\section*{The $\Delta$SCF gradient and the spin-purified singlet force}

\subsection*{Premises}

A $\Delta$SCF calculation represents an excited state by a non-aufbau determinant: an electron is moved, for example, from the highest occupied orbital (HOMO) of a closed-shell reference to the lowest unoccupied one (LUMO), and the orbitals are relaxed until the energy is stationary. We derive the gradient $g=dE/dx$ with respect to a nuclear coordinate $x$, and from it the force $-g$ for an open-shell singlet. Atomic units are used, and the premises are these.

\begin{enumerate}
\item The nuclei are clamped and the Hamiltonian is spin-free. The energy of a determinant is its expectation value, the unrestricted Hartree--Fock energy.
\item The basis functions $\chi_\mu$ are real, linearly independent and move with the nuclei. The overlap matrix $S$, the one-electron matrix $h$, the nuclear repulsion $V_N$ and the integrals $(\mu\nu|\lambda\kappa)$, which give the repulsion between $\chi_\mu\chi_\nu$ and $\chi_\lambda\chi_\kappa$, are differentiable in $x$. A superscript $x$ denotes their full derivative, including the motion of the basis functions.
\item For each spin $\sigma=\alpha,\beta$, the real coefficients of the occupied orbitals form the columns of a matrix $C^\sigma$, with $C^{\sigma\top}SC^\sigma=1$. No ordering of orbital energies is assumed.
\item Throughout an interval of $x$, the energy is stationary under all occupied--virtual rotations of either spin, and the solution $C^\sigma(x)$ being followed is differentiable.
\end{enumerate}

Answer each question before reading past it.

\subsection*{Step 1: the energy and its variation}

Define the density matrices $P^\sigma=C^\sigma C^{\sigma\top}$ and $P^t=P^\alpha+P^\beta$. The Slater--Condon rules give
\begin{equation}\label{eq:energy}
E=\operatorname{tr}(P^th)+\frac12\sum_{\mu\nu\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}\,(\mu\nu|\lambda\kappa)+V_N ,
\end{equation}
with the two-particle density
\begin{equation}\label{eq:gamma}
\Gamma_{\mu\nu\lambda\kappa}=P^t_{\mu\nu}P^t_{\lambda\kappa}-P^\alpha_{\mu\kappa}P^\alpha_{\lambda\nu}-P^\beta_{\mu\kappa}P^\beta_{\lambda\nu}.
\end{equation}
The first product is the Coulomb term; the other two are exchange within each spin.

\paragraph{Predict.} If the densities change at fixed integrals, what happens to the factor $\frac12$?

\medskip
Each product in \eqref{eq:gamma} has two factors to vary. The two contributions are equal because $(\mu\nu|\lambda\kappa)=(\lambda\kappa|\mu\nu)$, so the $\frac12$ cancels. Interchanging the names $\nu$ and $\kappa$ in the exchange term gives
\begin{equation}\label{eq:variation}
\delta E=\sum_\sigma\operatorname{tr}(F^\sigma\,\delta P^\sigma),
\end{equation}
with the symmetric Fock matrices
\begin{equation}\label{eq:fock}
F^\sigma_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\kappa}\left[(\mu\nu|\lambda\kappa)P^t_{\lambda\kappa}-(\mu\kappa|\lambda\nu)P^\sigma_{\lambda\kappa}\right].
\end{equation}

\subsection*{Step 2: what stationarity says}

Drop the spin label for the moment. Complete the occupied orbitals with virtual orbitals $\bar C$, such that $\bar C^\top S\bar C=1$ and $C^\top S\bar C=0$. To first order an occupied--virtual rotation is $\delta C=\bar CA$, with an arbitrary small matrix $A$.

\paragraph{Predict.} Which block of $F$ must vanish? Does the answer differ between a minimum and a saddle point?

\medskip
The rotation gives $\delta P=\bar CAC^\top+CA^\top\bar C^\top$. Since $F$ is symmetric, both terms contribute equally to \eqref{eq:variation}, and $\delta E=2\operatorname{tr}(A^\top\bar C^\top FC)$. This vanishes for every $A$ if and only if
\begin{equation}\label{eq:stationary}
\bar C^{\sigma\top}F^\sigma C^\sigma=0\qquad(\sigma=\alpha,\beta).
\end{equation}
No second derivative has entered, so the condition is the same at a saddle point as at a minimum.

\subsection*{Step 3: moving a nucleus}

Now the integrals and the densities both change. The chain rule applied to \eqref{eq:energy}, with \eqref{eq:variation} for the densities, gives
\begin{equation}\label{eq:chain}
\frac{dE}{dx}=g_{\mathrm{int}}+\sum_\sigma\operatorname{tr}\left(F^\sigma\frac{dP^\sigma}{dx}\right),
\end{equation}
where
\begin{equation}\label{eq:gint}
g_{\mathrm{int}}=V_N^x+\operatorname{tr}(P^th^x)+\frac12\sum_{\mu\nu\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}\,(\mu\nu|\lambda\kappa)^x .
\end{equation}

\paragraph{Predict.} Does stationarity remove the whole sum in \eqref{eq:chain}? Consider what must happen to $C$ when $S$ changes.

\medskip
It does not, because the coefficients must change to keep the orbitals orthonormal. The columns of $C$ and $\bar C$ together span the coefficient space, so we can write
\begin{equation}\label{eq:dC}
\frac{dC}{dx}=CU+\bar CA ,
\end{equation}
where $A$ is now the rate of rotation, or orbital response. Differentiate $C^\top SC=1$, insert \eqref{eq:dC} and use $C^\top S\bar C=0$:
\begin{equation}\label{eq:U}
U+U^\top+C^\top S^xC=0 .
\end{equation}
The derivative of $P=CC^\top$ contains $U$ in the combination $C(U+U^\top)C^\top$, which \eqref{eq:U} fixes. Therefore
\begin{equation}\label{eq:dP}
\frac{dP}{dx}=-PS^xP+\bar CAC^\top+CA^\top\bar C^\top .
\end{equation}
Insert this into \eqref{eq:chain} and permute the factors cyclically under the trace:
\begin{equation}\label{eq:general}
\frac{dE}{dx}=g_{\mathrm{int}}-\operatorname{tr}(WS^x)+2\sum_\sigma\operatorname{tr}\left(A^{\sigma\top}\bar C^{\sigma\top}F^\sigma C^\sigma\right).
\end{equation}
Here we have introduced the energy-weighted density
\begin{equation}\label{eq:W}
W=P^\alpha F^\alpha P^\alpha+P^\beta F^\beta P^\beta .
\end{equation}
Equation \eqref{eq:general} holds whether or not the determinant is stationary.

\paragraph{Predict.} Must the response $A^\sigma$ be calculated for a $\Delta$SCF solution?

\medskip
No: it multiplies the block that vanishes by \eqref{eq:stationary}. The $\Delta$SCF gradient is
\begin{equation}\label{eq:gradient}
g=V_N^x+\operatorname{tr}(P^th^x)+\frac12\sum_{\mu\nu\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}\,(\mu\nu|\lambda\kappa)^x-\operatorname{tr}(WS^x).
\end{equation}
The choice of occupied orbitals was never specified, so ground and excited determinants share this formula. An orthogonal mixing of the occupied orbitals leaves $P$ unchanged and can diagonalise $C^\top FC$, with eigenvalues $\varepsilon_k$ and orbital columns $c_k$. Each spin then contributes $\sum_k\varepsilon_kc_kc_k^\top$ to $W$, summed over the occupied orbitals whatever their rank in energy.

\subsection*{Step 4: two open shells}

Take one common set of orthonormal spatial orbitals: a doubly occupied core $|0\rangle$ and two open shells $i$ and $a$. In terms of creation operators, define
\begin{equation}\label{eq:dets}
|\mathrm M\rangle=a^\dagger_\alpha i^\dagger_\beta|0\rangle,\qquad
|\mathrm M'\rangle=a^\dagger_\beta i^\dagger_\alpha|0\rangle,\qquad
|\mathrm T\rangle=a^\dagger_\alpha i^\dagger_\alpha|0\rangle .
\end{equation}
The mixed determinant $|\mathrm M\rangle$ results from promoting an $\alpha$ electron from $i$ to $a$. The determinant $|\mathrm T\rangle$ is a triplet with spin projection $M_S=1$.

\paragraph{Predict.} What fraction of $|\mathrm M\rangle$ is singlet?

\medskip
Spin lowering gives $\hat S_-|\mathrm T\rangle=|\mathrm M\rangle+|\mathrm M'\rangle$, so the triplet component with $M_S=0$ is $|\mathrm T_0\rangle=(|\mathrm M\rangle+|\mathrm M'\rangle)/\sqrt2$. Spin raising turns both $|\mathrm M\rangle$ and $|\mathrm M'\rangle$ into $|\mathrm T\rangle$. It therefore annihilates $|\mathrm S\rangle=(|\mathrm M\rangle-|\mathrm M'\rangle)/\sqrt2$, which makes this state a singlet. Thus $|\mathrm M\rangle=(|\mathrm S\rangle+|\mathrm T_0\rangle)/\sqrt2$ is half singlet.

A spin-free Hamiltonian does not couple $|\mathrm S\rangle$ to $|\mathrm T_0\rangle$, and it gives $|\mathrm T_0\rangle$ and $|\mathrm T\rangle$ the same energy. Hence $E_{\mathrm M}=\frac12(E_{\mathrm S}+E_{\mathrm T})$, or
\begin{equation}\label{eq:sumrule}
E_{\mathrm S}=2E_{\mathrm M}-E_{\mathrm T}.
\end{equation}

\subsection*{Step 5: the singlet force}

\paragraph{Predict.} Does the proof of \eqref{eq:sumrule} survive if M and T are optimised separately?

\medskip
It does not, because it used common orbitals. The weights can change too. For $M_S=0$, $\langle\hat S^2\rangle$ is the squared norm of $\hat S_+|\mathrm M\rangle$. The operator $\hat S_+$ flips each of the $N_\beta$ occupied $\beta$ orbitals in turn, giving mutually orthogonal terms, and the Pauli principle removes from each the part lying in the occupied $\alpha$ space. So
\begin{equation}\label{eq:spin}
\langle\hat S^2\rangle=N_\beta-\operatorname{tr}(P^\alpha SP^\beta S).
\end{equation}
This equals 1 for common orbitals, but need not after relaxation.

For separately optimised determinants we therefore adopt \eqref{eq:sumrule} as the \emph{definition} of the spin-purified energy. If each determinant satisfies premises 1--4, differentiating the definition gives
\begin{equation}\label{eq:singlet}
g_{\mathrm S}=2g_{\mathrm M}-g_{\mathrm T},
\end{equation}
where each gradient on the right is \eqref{eq:gradient}, evaluated with that determinant's own orbitals. The singlet force is $-g_{\mathrm S}$. If M is instead built from borrowed orbitals that violate \eqref{eq:stationary}, its response term in \eqref{eq:general} must be kept, and it enters $g_{\mathrm S}$ doubled.

\paragraph{Predict.} Can one form $2P^\sigma_{\mathrm M}-P^\sigma_{\mathrm T}$ first and build $\Gamma$ from it?

\medskip
Equation \eqref{eq:gradient} is linear in $P^t$, $\Gamma$ and $W$, so each of these may be combined with weights $2$ and $-1$. But $\Gamma[P]$ is quadratic in the pair $P=(P^\alpha,P^\beta)$, and expanding the products gives
\begin{equation}\label{eq:quadratic}
2\Gamma[P_{\mathrm M}]-\Gamma[P_{\mathrm T}]=\Gamma[2P_{\mathrm M}-P_{\mathrm T}]-2\Gamma[P_{\mathrm M}-P_{\mathrm T}].
\end{equation}
Combining the densities first would lose the last term.

\subsection*{Illustration: HOMO to LUMO excitation in a model of LiH}

Treat the two valence electrons of a LiH molecule, with $x$ the bond length, at $x=3.0$ bohr. The proton is a point charge. The Li$^+$ core is modelled as a unit positive charge with density proportional to $e^{-\zeta_cr^2}$ and an assumed exponent $\zeta_c=0.2$. Each centre carries one normalised Gaussian $\chi\propto e^{-\zeta r^2}$, with assumed exponents $\zeta_{\mathrm H}=0.3$ and $\zeta_{\mathrm{Li}}=0.05$. All results below belong to this model.

For two basis functions a distance $d$ apart, put $p=\zeta_\mu+\zeta_\nu$ and $m=\zeta_\mu\zeta_\nu/p$. Their overlap and kinetic-energy integrals are
\begin{equation}\label{eq:overlap}
S_{\mu\nu}=\left(\frac{2\sqrt{\zeta_\mu\zeta_\nu}}{p}\right)^{3/2}e^{-md^2},\qquad
T_{\mu\nu}=m(3-2md^2)S_{\mu\nu}.
\end{equation}
By the Gaussian product theorem, $\chi_\mu\chi_\nu$ is $S_{\mu\nu}$ times a unit Gaussian charge of exponent $p$ at the exponent-weighted mean of the centres. Two unit Gaussian charges with exponents $p$ and $q$, a distance $D$ apart, have the Coulomb energy
\begin{equation}\label{eq:coulomb}
\frac{\operatorname{erf}(\sqrt\rho\,D)}{D},\qquad \rho=\frac{pq}{p+q}.
\end{equation}
With the limits $D\to0$ for coincident centres and $q\to\infty$ for the proton, this supplies all remaining integrals and $V_N$.

Let $s$ be the overlap of the two basis functions; here $s=0.398$. Any normalised orbital can be written as
\begin{equation}\label{eq:orbital}
\psi(\varphi)=\cos\frac\varphi2\;\chi_{\mathrm H}+\sin\frac\varphi2\;\frac{\chi_{\mathrm{Li}}-s\chi_{\mathrm H}}{\sqrt{1-s^2}} .
\end{equation}
The closed-shell reference has its HOMO at $\varphi_0=1.078$ rad and its LUMO at $\varphi_0-\pi$.

Solving \eqref{eq:stationary} for the mixed determinant gives $\varphi_\alpha=-1.816$ rad and $\varphi_\beta=0.833$ rad. The $\alpha$ orbital has a squared overlap of 0.985 with the LUMO, and the $\beta$ orbital has 0.985 with the HOMO, which identifies the excitation. This solution is a saddle point: the energy curves downward in $\varphi_\alpha$ and upward in $\varphi_\beta$. Equation \eqref{eq:spin} gives $\langle\hat S^2\rangle=0.941$, so relaxation has moved the weights away from one half.

\paragraph{Predict.} How many occupied--virtual rotations does the triplet have in this basis?

\medskip
None: its two electrons fill the $\alpha$ space. Thus $P^\alpha=S^{-1}$ and $P^\beta=0$, and \eqref{eq:stationary} is satisfied without optimisation.

The table lists the energies in hartree and the terms of \eqref{eq:gradient} in hartree/bohr. Its last row is the central difference $[E(x+\delta)-E(x-\delta)]/2\delta$ with $\delta=0.0001$ bohr, each determinant being solved afresh at both bond lengths.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & M & T & $\mathrm S=2\mathrm M-\mathrm T$\\
\hline
$E$ & $-0.48491$ & $-0.57766$ & $-0.39216$\\
\hline
$V_N^x$ & $-0.07689$ & $-0.07689$ & $-0.07689$\\
one-electron term & $0.02894$ & $0.02767$ & $0.03021$\\
two-electron term & $0.03064$ & $0.00247$ & $0.05880$\\
$-\operatorname{tr}(WS^x)$ & $-0.00911$ & $0.00198$ & $-0.02020$\\
\hline
sum $g$ & $-0.02642$ & $-0.04477$ & $-0.00808$\\
central difference & $-0.02642$ & $-0.04477$ & $-0.00808$\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} Which way does the singlet force act, and which way would it act without the overlap term?

\medskip
The analytic gradients agree with the central differences in all three columns. The model's singlet force is $-g_{\mathrm S}=0.00808$ hartree/bohr, or 0.415 eV/\AA, and it pushes the nuclei apart. Without the term $-\operatorname{tr}(WS^x)$ it would come out as $-0.01213$ hartree/bohr and would point in the opposite direction.

The plot below shows $2E_{\mathrm M}-E_{\mathrm T}$ against the bond length, with the angles in the normalised orbitals held at $\varphi_\alpha=-1.816$ rad and $\varphi_\beta=0.833$ rad, their stationary values at $x=3.0$ bohr. At that bond length the orbital response does not contribute, so the line of slope $g_{\mathrm S}$ is tangent to the curve even though the angles are not relaxed. The line drawn without the overlap term crosses the curve there, rising where the energy falls.

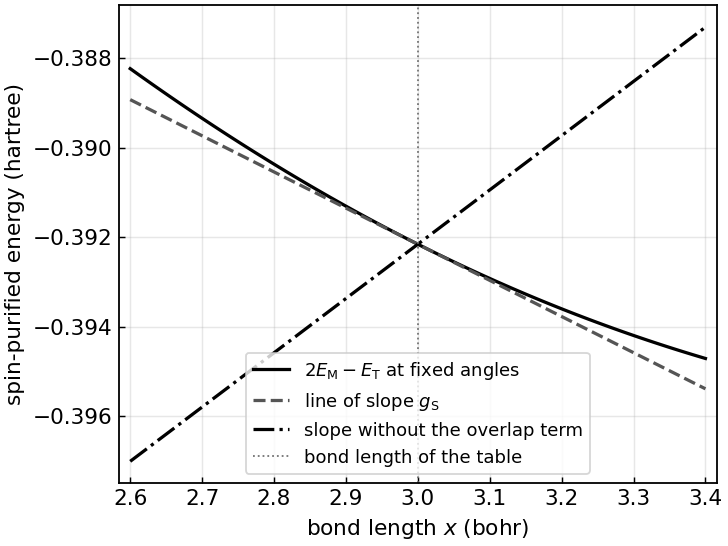

